# Out-of-plane polar-tensor charges: what changes the intensity of an umbrella band

A planar four-atom molecule, here a model of the process gas BF₃, absorbs infrared light through one out-of-plane vibration, the umbrella mode. In which direction, and by how much, does the band intensity move when a mass, the force constant, the charge distribution or the bond length is changed?

## Comments on the result

**Where the three terms come from.** Take an isolated molecule in a nondegenerate electronic state, in the Born–Oppenheimer approximation. Its dipole $\boldsymbol\mu$, directed from negative to positive charge, depends on the nuclear positions $\mathbf r_a$ and is independent of the masses $M_a$. The polar tensor of atom $a$ is $P^a_{ij}=\partial\mu_i/\partial r_{a,j}$ at equilibrium. A *partition* gives each atom a charge $q_b$ and a dipole $\mathbf m_b$ such that, at every geometry,

$$\boldsymbol\mu=\sum_b\left(q_b\mathbf r_b+\mathbf m_b\right),\qquad \sum_b q_b=q_{\rm tot}.$$

We require both to be differentiable and unchanged by translation. Under rotations and reflections the charges are to behave as scalars and the dipoles as polar vectors. The product rule gives

$$P^a_{ij}=q_a\delta_{ij}+\sum_b r_{b,i}\frac{\partial q_b}{\partial r_{a,j}}+\sum_b\frac{\partial m_{b,i}}{\partial r_{a,j}}.\tag{1}$$

The terms are the charge, the charge flux and the dipole flux.

**Why the charge flux drops out.** Let the equilibrium geometry be planar and not collinear, with all atoms at $z=0$. Reflection in this plane reverses every $z_a$ and preserves every $q_b$. Each charge is therefore even in the out-of-plane displacements, and $\partial q_b/\partial z_a=0$ at equilibrium. Hence

$$p_a\equiv P^a_{zz}=q_a+d_a,\qquad d_a=\sum_b\frac{\partial m_{b,z}}{\partial z_a}.\tag{2}$$

The energy, $\mu_x$ and $\mu_y$ are even too. Out-of-plane motion thus separates from in-plane motion in the harmonic approximation, and its dipole change points along $z$.

**Why the $p_a$ look like point charges.** Lifting all atoms by $\zeta$ changes $\mu_z$ by $q_{\rm tot}\zeta$. A small rigid tilt, $z_a=\theta x_a$, turns the equilibrium dipole $\boldsymbol\mu_0$ and changes $\mu_z$ by $\theta\mu_{0x}$, and likewise for $y$. Each change also equals $\sum_a p_az_a$, so

$$\sum_a p_a=q_{\rm tot},\qquad \sum_a p_a\mathbf r_a=\boldsymbol\mu_0.\tag{3}$$

**What these sums leave open.** Inserting (2) in (3) gives $\sum_a d_a=0$ and $\sum_a d_a\mathbf r_a=\sum_a\mathbf m_a$. These are three conditions on the $N$ numbers $d_a$ of an $N$-atom molecule, so they leave $N-3$ combinations free. As a derivative of $\boldsymbol\mu$, $p_a$ is independent of the partition. Its division into $q_a$ and $d_a$ depends on the partition, as change 4 below shows by construction.

**From tensor to band intensity.** Define $A=(CL)^{-1}\int\ln(I_0/I)\,d\tilde\nu$, with molar concentration $C$, path length $L$, incident and transmitted intensities $I_0$ and $I$, and wavenumber $\tilde\nu$. Assume a dilute, randomly oriented gas, harmonic motion, a dipole linear in the displacements, and rotational structure collapsed onto the band centre. For a mass-weighted normal coordinate $\xi$ of angular frequency $\omega=2\pi c\tilde\nu$, the golden rule gives

$$A=\frac{\pi N_A\tilde\nu\,|\mu_{01}|^2}{3\varepsilon_0\hbar c},\qquad |\mu_{01}|^2=\frac{\hbar}{2\omega}\left(\frac{\partial\mu_z}{\partial\xi}\right)^2,$$

and therefore

$$A=K\left(\frac{\partial\mu_z}{\partial\xi}\right)^2,\qquad K=\frac{N_A}{12\varepsilon_0c^2}.\tag{4}$$

The step $v\to v+1$ has $v+1$ times the strength of $0\to1$. With thermal populations $w_v$, absorption minus stimulated emission multiplies (4) by $\sum_v(v+1)(w_v-w_{v+1})=\sum_vw_v=1$. Under these premises $A$ is independent of temperature.

**Where translation and rotation go.** Put the origin at the centre of mass and choose axes with $\sum_aM_ax_ay_a=0$. In the coordinates $\sqrt{M_a}\,z_a$ the gradient of $\mu_z$ has components $p_a/\sqrt{M_a}$. The translation and the two tilts lie along the mutually orthogonal vectors with components $\sqrt{M_a}$, $\sqrt{M_a}\,x_a$ and $\sqrt{M_a}\,y_a$, and (3) fixes the projections of the gradient on them. The rest of its squared length belongs to the $N-3$ out-of-plane vibrations:

$$\sum_n A_n=K\left[\sum_a\frac{p_a^2}{M_a}-\frac{q_{\rm tot}^2}{M}-\frac{\mu_{0x}^2}{J_x}-\frac{\mu_{0y}^2}{J_y}\right].\tag{5}$$

Here $M=\sum_aM_a$, $J_x=\sum_aM_ax_a^2$ and $J_y=\sum_aM_ay_a^2$. For four atoms the left side is a single band.

## Comments on the model

**The mode.** Place boron at the centre of an equilateral triangle of fluorine ligands, with bond length $R$. The coordinate $s=z_{\rm B}-(z_1+z_2+z_3)/3$ vanishes for rigid motions, so the out-of-plane potential is $ks^2/2$. In the vibration boron moves by $3M_{\rm F}s/M$ and each ligand by $-M_{\rm B}s/M$. The ligand values of $p_a$ add up to $q_{\rm tot}-p_{\rm B}$ by (3), so the dipole changes by $p_*s$, where

$$p_*=p_{\rm B}-q_{\rm tot}\frac{M_{\rm B}}{M}.$$

The kinetic energy is $M_r\dot s^2/2$ with $1/M_r=1/M_{\rm B}+1/(3M_{\rm F})$. Thus $\xi=\sqrt{M_r}\,s$, and

$$A=\frac{Kp_*^2}{M_r},\qquad \omega=\sqrt{\frac{k}{M_r}}.\tag{6}$$

**The charges.** Let ligand $b$ lie at distance $\rho_b$ from boron along the unit vector $\mathbf u_b$. Give it the charge $-[g+\kappa(\rho_b-R)]$ and the dipole $m\mathbf u_b$. Boron carries the balancing charge and no atomic dipole. Then

$$\boldsymbol\mu=\sum_bf(\rho_b)\,\mathbf u_b,\qquad f(\rho)=m-\rho\,[g+\kappa(\rho-R)].$$

Lifting one ligand by $z$ turns its bond through $z/R$ and leaves the length unchanged to first order. Therefore $p_{\rm F}=f(R)/R=-g+m/R$, and for the neutral molecule

$$p_*=p_{\rm B}=q_{\rm B}+d_{\rm B},\qquad q_{\rm B}=3g,\qquad d_{\rm B}=-\frac{3m}{R}.\tag{7}$$

**The reference numbers.** The assumed parameters are $R$ = 1.3 Å, $g$ = 0.8 $e$, $m$ = 0.6 $e$ Å, $\kappa$ = 0.2 $e$/Å and $\tilde\nu$ = 700 cm⁻¹, with $e$ the elementary charge. All numerical results below belong to this model. The given masses are 11.009 amu for ¹¹B and 18.998 amu for ¹⁹F. They yield $M_r$ = 9.23 amu and $k$ = 266 N/m. The charge 2.40 $e$ and the dipole flux −1.38 $e$ oppose each other and leave $p_{\rm B}$ = 1.02 $e$. The reference intensity is $A_0$ = 108.9 km/mol.

## Eight changes, each made from the reference state

**1. Replace ¹¹B by ¹⁰B.** *Reasoning.* The $p_a$ are independent of the masses. A lighter boron atom lowers $M_r$, so (6) predicts a stronger band at a higher wavenumber, with $A/\tilde\nu^2$ unchanged.

*Calculation.* With a prime marking the changed value,

$$\frac{A'}{A_0}-1=\frac{3M_{\rm F}}{M}\left(\frac{M_{\rm B}}{M_{\rm B}'}-1\right).$$

For the given $M_{\rm B}'$ = 10.013 amu the intensity rises by 8.34 %, and the band moves to 729 cm⁻¹.

**2. Stiffen the mode.** *Reasoning.* A larger $k$ raises $\tilde\nu$ and reduces the squared transition dipole in inverse proportion. The intensity contains their product and should stay fixed.

*Calculation.* Raising $k$ by 10 % raises the wavenumber by 4.88 %. The transition dipole falls from 0.249 D to 0.243 D, and the golden-rule expression again gives 108.9 km/mol.

**3. Double the charge flux.** *Reasoning.* The coefficient $\kappa$ moves charge when a bond changes length. By (2) it cannot enter the umbrella intensity, although it can enter the in-plane elements of (1).

*Calculation.* Bond $b$ contributes $-(df/d\rho)\,\mathbf u_b\mathbf u_b^{\mathsf T}-(f/R)(\mathbf 1-\mathbf u_b\mathbf u_b^{\mathsf T})$ to the boron tensor. Since $\sum_bu_{b,x}^2=3/2$,

$$P^{\rm B}_{xx}=3g+\frac32\kappa R-\frac{3m}{2R},$$

with the three terms in the order of (1). Doubling $\kappa$ raises this element from 2.10 $e$ to 2.49 $e$. The umbrella intensity remains $A_0$, because (7) contains no $\kappa$.

**4. Redraw the partition.** *Reasoning.* Add a constant $-\delta$ to each ligand charge and $3\delta$ to the boron charge, and add $\delta\rho_b\mathbf u_b$ to each ligand dipole. The additions cancel in $\boldsymbol\mu$ at every geometry. The intensity must stay fixed while its attribution to charge and dipole flux changes.

*Calculation.* Now $q_{\rm B}=3(g+\delta)$ and $d_{\rm B}=-3(m/R+\delta)$. Squaring their sum splits (6) into

$$A_{qq}=\frac{Kq_{\rm B}^2}{M_r},\qquad A_{qd}=\frac{K\,(2q_{\rm B}d_{\rm B})}{M_r},\qquad A_{dd}=\frac{Kd_{\rm B}^2}{M_r}.$$

The table gives these in km/mol.

| $\delta$ | $q_{\rm B}/e$ | $d_{\rm B}/e$ | $A_{qq}$ | $A_{qd}$ | $A_{dd}$ | Sum |
|---|---|---|---|---|---|---|
| 0 | 2.40 | −1.38 | 608.6 | -702.2 | 202.6 | 108.9 |
| 0.2 $e$ | 3 | −1.98 | 950.9 | -1258.1 | 416.2 | 108.9 |
| $-m/R$ | 1.02 | 0 | 108.9 | 0 | 0 | 108.9 |

All three rows have the same $p_a$ and satisfy (3). The intensity of this neutral molecule determines $|p_{\rm B}|$ and leaves $q_{\rm B}$ undetermined. Identifying $p_{\rm B}$ with the atomic charge amounts to choosing the last row.

Compared with their sum, which stays at $A_0$ = 108.9 km/mol, the three contributions $A_{qq}$, $A_{qd}$ and $A_{dd}$ vary widely when plotted against $\delta$ at the reference values of $g$, $m$, $R$ and the masses. At $\delta=-m/R$ = −0.462 $e$ the dipole flux vanishes, the cross term changes sign and the charge term alone equals $A_0$. To the right of this point the growing negative cross term cancels the growth of the two squares.

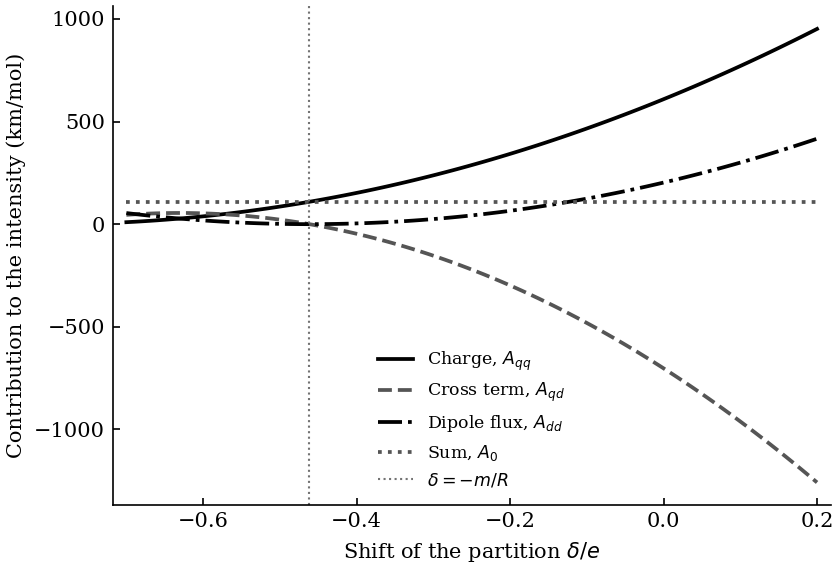

**5. Make the bonds more polar.** *Reasoning.* Raise $g$ by a fraction $\lambda$ at fixed $m$ and $R$. This time no atomic dipole compensates, so $p_{\rm B}$ grows. Because $p_{\rm B}$ is smaller than $q_{\rm B}$, its relative growth exceeds $\lambda$.

*Calculation.* Equations (6) and (7) give

$$\frac{A'}{A_0}=(1+\gamma\lambda)^2,\qquad \gamma=\frac{g}{g-m/R}.$$

Here $\gamma$ = 2.36, and $\lambda$ = 5 % raises the intensity by 25.0 %. Scaling the intensity as $g^2$ would predict 10.25 %. The factor $\gamma$ belongs to the partition, since $\lambda$ is a fraction of that partition's charge.

**6. Lengthen the bonds.** *Reasoning.* Raise the equilibrium length $R$ by a fraction $\lambda$, holding the equilibrium charges and the dipole $m$ fixed. A given lift now turns each ligand dipole through a smaller angle. The opposing dipole flux weakens, so the band should gain intensity.

*Calculation.* Replacing $m/R$ by $m/[R(1+\lambda)]$ in (7) gives

$$\frac{A'}{A_0}=\left[1+(\gamma-1)\frac{\lambda}{1+\lambda}\right]^2.$$

For $\lambda$ = 2 % the gain is 5.42 %. A model with $m=0$ has $\gamma=1$ and shows no response to this change.

**7. Remove an electron.** *Reasoning.* Assume that the cation keeps the geometry, masses, atomic dipoles and charge flux, and that its state is nondegenerate. Add a constant charge $\eta e$ to boron and $(1-\eta)e/3$ to each ligand, with $0\le\eta\le1$. Charge spread in proportion to mass follows the centre of mass, which the vibration leaves at rest. The band should therefore strengthen when boron receives more than its mass fraction of the charge, and weaken when it receives less.

*Calculation.* With $q_{\rm tot}=e$ and $p_{\rm B}$ denoting the reference value,

$$p_*'=p_{\rm B}+e\left(\eta-\frac{M_{\rm B}}{M}\right).$$

This stays positive over the whole range of $\eta$, and the response changes sign at $\eta$ = 0.162. Taking the electron from the ligands, $\eta=0$, lowers the intensity by 29.3 %. Taking it from boron, $\eta=1$, multiplies the intensity by 3.33.

**8. Make one bond different.** *Reasoning.* Let the $x$ axis point from boron to ligand 1. Transfer a constant positive charge $\Delta$ from boron to that ligand at fixed geometry and masses. The molecule acquires the dipole $\mu_{0x}=R\Delta$, which the new $p_a$ reproduce through (3). The mode keeps its shape and $p_{\rm B}$ drops by $\Delta$, so a small transfer weakens the band in first order.

*Calculation.* The derivation of (6) used the sum of the ligand values and so holds for unequal ones:

$$\frac{A'}{A_0}=\left(1-\frac{\mu_{0x}}{p_{\rm B}R}\right)^2.$$

For $\Delta$ = 0.1 $e$ the dipole is 0.624 D, and the intensity falls by 18.7 % to 88.53 km/mol. In (5), the sum over atoms gives 88.88 km/mol. With $J_x=3M_{\rm F}R^2/2$, the tilt of the new dipole removes $K\mu_{0x}^2/J_x$ = 0.34 km/mol, which leaves the same 88.53 km/mol for the vibration.